# Relaxation limit from pre-existing arms in a square mesa

A threading arm that glides through a strained film leaves a misfit line behind it. In a mesa the line ends at the edge, so a fixed population of arms supplies a finite line length and a finite relief of strain. Four arms on four sites suffice to show this limit in closed form. Adding such sets gives the relation for any arm density that fills whole sets.

## Geometry and conventions

Consider a tensile Si film on a relaxed SiGe buffer. The interface is (001), and the film is cut into a square mesa of side $W$, with

$$0\le x\le W,\qquad 0\le y\le W .$$

The $x$ axis lies along $[1\bar10]$ and the $y$ axis along $[110]$, so the edges of the mesa are parallel to the lines in which the {111} glide planes meet the interface. The model rests on these premises:

1. The arms are present before relaxation starts, and no new arms form.
2. Each arm glides along $+x$, $-x$, $+y$ or $-y$ until it reaches an edge. No arm is blocked.
3. The four directions have equal shares of the arms.
4. Relief means the plastic relief by misfit lines. Elastic relaxation at the free sidewalls is left out.

The Burgers vector fixes the direction in which an arm relieves tension. If the same arm moves the opposite way, the slip changes sign; if the Burgers vector is also reversed, the original sign returns. Two line axes with two signs each therefore give four glide directions.

Let $\lambda$ be the angle between the Burgers vector and the in-plane normal to the misfit line. The component that relieves the normal strain is

$$b_e=b\cos\lambda .$$

For a line along $[1\bar10]$ on the (111) plane, take a Burgers vector parallel to $[10\bar1]$. The in-plane normal to the line is $[110]$, and

$$\cos\lambda=\frac{[10\bar1]\cdot[110]}{\sqrt2\,\sqrt2}=\frac12 .$$

The component of the Burgers vector along the line produces shear, and the component along $z$ produces an out-of-plane displacement. Neither enters the in-plane normal strains.

## From line length to strain

Let $\varepsilon_x$ and $\varepsilon_y$ be the mean reductions of the tensile strain along $x$ and $y$, both counted positive for relief. Displacements are referred to the mesa side $W$.

Draw a path across the mesa parallel to $y$, at fixed $x$. Suppose that it crosses $k(x)$ misfit lines that run along $x$. Each crossing inserts film material of width $b_e$, so the relief along this path is $k(x)b_e/W$. Averaging over $x$ gives

$$\varepsilon_y=\frac1W\int_0^W\frac{k(x)\,b_e}{W}\,dx=\frac{b_eL_x}{W^2},\qquad L_x=\int_0^W k(x)\,dx .$$

Here $L_x$ is the total length of the misfit lines along $x$, because a line of length $\ell$ is crossed by the paths in an interval of width $\ell$. In the same way,

$$\varepsilon_x=\frac{b_eL_y}{W^2}.$$

Lines along $x$ thus relieve the strain along $y$, and lines along $y$ relieve the strain along $x$.

## Four arms on four sites

Equal shares of whole arms require a multiple of four arms, so the smallest nonempty population has four. Place one arm on each of the sites

$$(a,d),\quad (W-a,d),\quad (a,W-d),\quad (W-a,W-d),$$

with $0<a<W/2$ and $0<d<W/2$. These sites are the mirror images of one point in the two midlines of the mesa. Sites with equal $x$ form a column, and sites with equal $y$ form a row.

One arm glides along each of the four directions. The directions can be assigned to the sites in $4!=24$ ways, and each assignment receives the same weight.

Let the $+x$ arm start at $x_1$ and the $-x$ arm at $x_2$. Their misfit lines have lengths $W-x_1$ and $x_2$, so

$$L_x=W-x_1+x_2 .$$

There are three possibilities:

- If both arms start in the same column, then $x_1=x_2$ and $L_x=W$.
- If $x_1=W-a$ and $x_2=a$, both arms start near the edge they glide to, and $L_x=2a$.
- If $x_1=a$ and $x_2=W-a$, both arms start far from that edge, and $L_x=2W-2a$.

The two arms occupy an ordered pair of distinct sites, of which there are $4\times3=12$. Four pairs belong to each possibility. The mean length is therefore

$$\langle L_x\rangle=\frac{W+2a+(2W-2a)}{3}=W .$$

The site coordinate $a$ has dropped out. The same count for the $\pm y$ arms gives $\langle L_y\rangle=W$, and so

$$\boxed{\langle\varepsilon_x\rangle=\langle\varepsilon_y\rangle=\frac{b_e}{W}}$$

for one set of four arms. In the mean, a set does the work of one complete misfit line across the mesa in each direction.

### All assignments for $a=d=W/4$

With the sites at the centres of the four quadrants, the possible lengths are $W/2$, $W$ and $3W/2$. The table lists the relief in units of $b_e/W$.

| Starting sites of the $\pm x$ arms | $\varepsilon_y W/b_e$ | $\varepsilon_x W/b_e$ | Assignments |
|---|---:|---:|---:|
| same column | 1 | 1/2 | 4 |
| same column | 1 | 3/2 | 4 |
| same row | 1/2 | 1 | 4 |
| same row | 3/2 | 1 | 4 |
| diagonal | 1/2 | 1/2 | 2 |
| diagonal | 1/2 | 3/2 | 2 |
| diagonal | 3/2 | 1/2 | 2 |
| diagonal | 3/2 | 3/2 | 2 |

As an example, let the $+x$ arm start at $(W/4,W/4)$ and the $-x$ arm at $(3W/4,W/4)$. Each leaves a line of length $3W/4$, so $L_x=3W/2$. Let the $+y$ arm start at $(W/4,3W/4)$ and the $-y$ arm at $(3W/4,3W/4)$. Their lines have lengths $W/4$ and $3W/4$, so $L_y=W$. This assignment belongs to the fourth row of the table.

Both columns of relief have the weighted mean 1, yet no single assignment gives 1 in both. The value $L_x=W$ requires the $\pm x$ arms to share a column. The value $L_y=W$ requires the $\pm y$ arms to share a row, which leaves the other row to the $\pm x$ arms. Two distinct sites cannot share both a column and a row. The boxed result is thus a statement about the mean over assignments.

## From one set to an arm density

Now superpose $M$ sets, each with its own $a$ and $d$. Without blocking, the line lengths add, and the mean relief is

$$\langle\varepsilon_x\rangle=\langle\varepsilon_y\rangle=M\frac{b_e}{W}.$$

The number of arms per area is $N=4M/W^2$. Substituting $M=NW^2/4$ gives

$$\boxed{\langle\varepsilon_x\rangle=\langle\varepsilon_y\rangle=\frac{N\,b\,W\cos\lambda}{4}}$$

If $a$ and $d$ are drawn uniformly between 0 and $W/2$, the four mirror images cover the mesa uniformly. The sets then represent uniformly placed arms.

The same result follows directly from a uniform density. Arms of density $N/4$ glide along $+x$ and leave lines of length $W-x$. An equal density glides along $-x$ and leaves lines of length $x$. Hence

$$\langle L_x\rangle=\frac N4\int_0^W\!dy\int_0^W\!dx\,\big[(W-x)+x\big]=\frac{NW^3}{4},$$

and $\langle\varepsilon_y\rangle=b_e\langle L_x\rangle/W^2=Nb_eW/4$. The factor 4 has two sources: half of the arms serve a given strain component, and the mean line length is half of the mesa side.

If the mean relief must reach $\varepsilon_{\rm req}$ in each direction, the density has to satisfy

$$\boxed{N\ge\frac{4\,\varepsilon_{\rm req}}{b\,W\cos\lambda}}$$

This is a condition on the mean. A condition for every placement follows from the longest possible lines. Each line is at most $W$ long, and half of the arms leave lines along $x$, so

$$\varepsilon_y\le\frac{b_e}{W^2}\,\frac{NW^2}{2}\,W=\frac{Nb_eW}{2}.$$

The same bound holds for $\varepsilon_x$. With equal shares, a density below $2\varepsilon_{\rm req}/(b_eW)$ therefore cannot supply the required relief, wherever the arms start.

## Numbers for the mesa

The mesa has a side of 100 µm. The model uses an assumed Burgers vector length of 0.38 nm and an assumed initial tensile strain of 0.8 %. The relief to be reached is the fraction 0.5 of this strain, or 0.400 %.

The relieving component is $b_e=$ 0.190 nm. One set of four arms gives a mean relief of 1.90 × 10⁻⁶ in each direction. For $a=d=W/4$, the three possible values of either component are 9.50 × 10⁻⁷, 1.90 × 10⁻⁶ and 2.85 × 10⁻⁶.

The required mean relief corresponds to an arm density of

$N_{\rm req}=$ 8.42 × 10⁷ cm⁻².

Since $M$ is a whole number, the requirement is met in the mean with 2106 sets, or 8424 arms in the mesa. One set fewer falls short. The bound for every placement is half of $N_{\rm req}$, namely 4.21 × 10⁷ cm⁻².

Compare this with an assumed pre-existing density of 10⁶ cm⁻². The mesa then holds 100 arms, which form 25 sets. Their mean relief is

$\langle\varepsilon_x\rangle=\langle\varepsilon_y\rangle=$ 4.75 × 10⁻⁵,

which is 0.594 % of the initial strain. Even the upper bound $Nb_eW/2=$ 9.50 × 10⁻⁵ lies below the required relief. In this model the pre-existing arms cannot meet the requirement from any starting positions, and the missing line length would have to come from additional arms.

How dense must the arms be before they can supply the required relief? The mean relief and its upper bound are plotted against the arm density $N$, with $W=$ 100 µm and $b_e=$ 0.190 nm held fixed. At the pre-existing density both lines lie far below the required level, which the upper bound reaches at half the density needed by the mean.

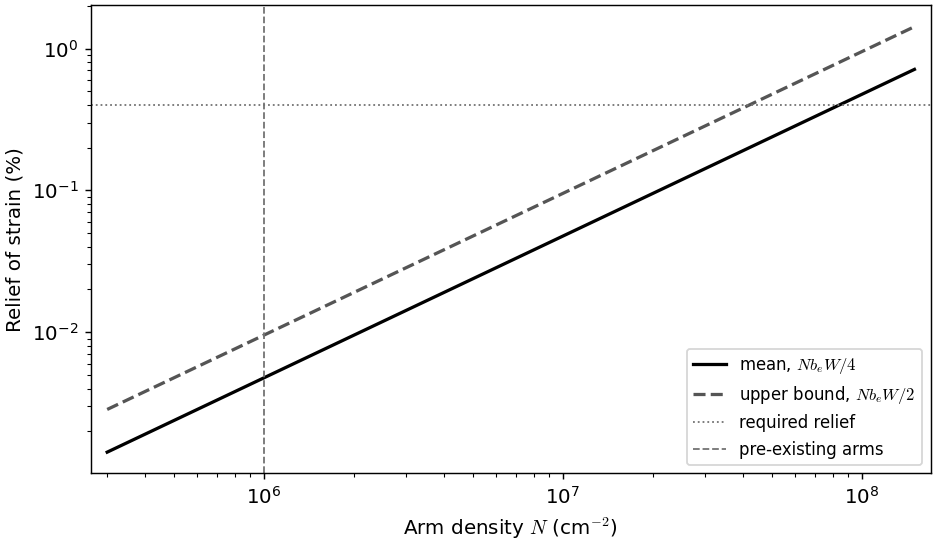

## Scatter about the mean

In the four-site model, $L_x$ differs from $W$ by $\pm(W-2a)$ in two thirds of the assignments and equals $W$ in the rest. Its variance is

$$\operatorname{var}L_x=\frac23(W-2a)^2 .$$

For $a=W/4$ the standard deviation is $W/\sqrt6$, so the relative scatter of $\varepsilon_y$ is $1/\sqrt6$, or 40.8 %.

Now let $n=NW^2$ arms be placed independently and uniformly, with the shares of the four directions still equal. The length of a single line is uniformly distributed between 0 and $W$, with variance

$$\frac1W\int_0^W\left(\ell-\frac W2\right)^2d\ell=\frac{W^2}{12}.$$

There are $n/2$ lines along $x$. Their total length has mean $nW/4$ and variance $nW^2/24$. The relative standard deviation of $\varepsilon_y$ is therefore

$$\frac{\sqrt{nW^2/24}}{nW/4}=\sqrt{\frac{2}{3n}} .$$

For $n=4$ this equals $1/\sqrt6$, the value of the four-site model with $a=W/4$. For the 8424 arms found above it is 0.890 %.

The scatter also shows what the density condition means for a single mesa. Replacing each line length $\ell$ by $W-\ell$ leaves the distribution of independent, uniform lengths unchanged, so the distribution of $L_x$ is symmetric about its mean. When the mean relief equals $\varepsilon_{\rm req}$, a given component falls below the requirement with probability $1/2$.

## Which side of the mesa enters

A rectangle separates the two lengths that coincide in a square. Let the sides be $W_x$ and $W_y$, and keep the other premises. A path along $y$ now has length $W_y$, and the mean over $x$ is taken over $W_x$, so

$$\varepsilon_y=\frac{b_eL_x}{W_xW_y}.$$

For one set of four arms, the count of assignments gives $\langle L_x\rangle=W_x$. With $M=NW_xW_y/4$ sets,

$$\langle\varepsilon_y\rangle=\frac{b_e}{W_xW_y}\,\frac{NW_xW_y}{4}\,W_x=\frac{Nb_eW_x}{4},\qquad
\langle\varepsilon_x\rangle=\frac{Nb_eW_y}{4}.$$

The relief along one axis is set by the length of the mesa along the other axis, because that is the distance over which the relevant arms glide. A rectangle with $W_x=2W_y$ has $\langle\varepsilon_y\rangle=2\langle\varepsilon_x\rangle$. To reach $\varepsilon_{\rm req}$ in both directions, the mean condition must be met with the shorter side:

$$N\ge\frac{4\,\varepsilon_{\rm req}}{b\cos\lambda\,\min(W_x,W_y)} .$$

For $W_x=W_y=W$ this returns the condition for the square. At fixed $b_e$ and $\varepsilon_{\rm req}$, halving the side of a square mesa doubles the required arm density. The required number of arms, $NW^2=4\varepsilon_{\rm req}W/b_e$, is halved.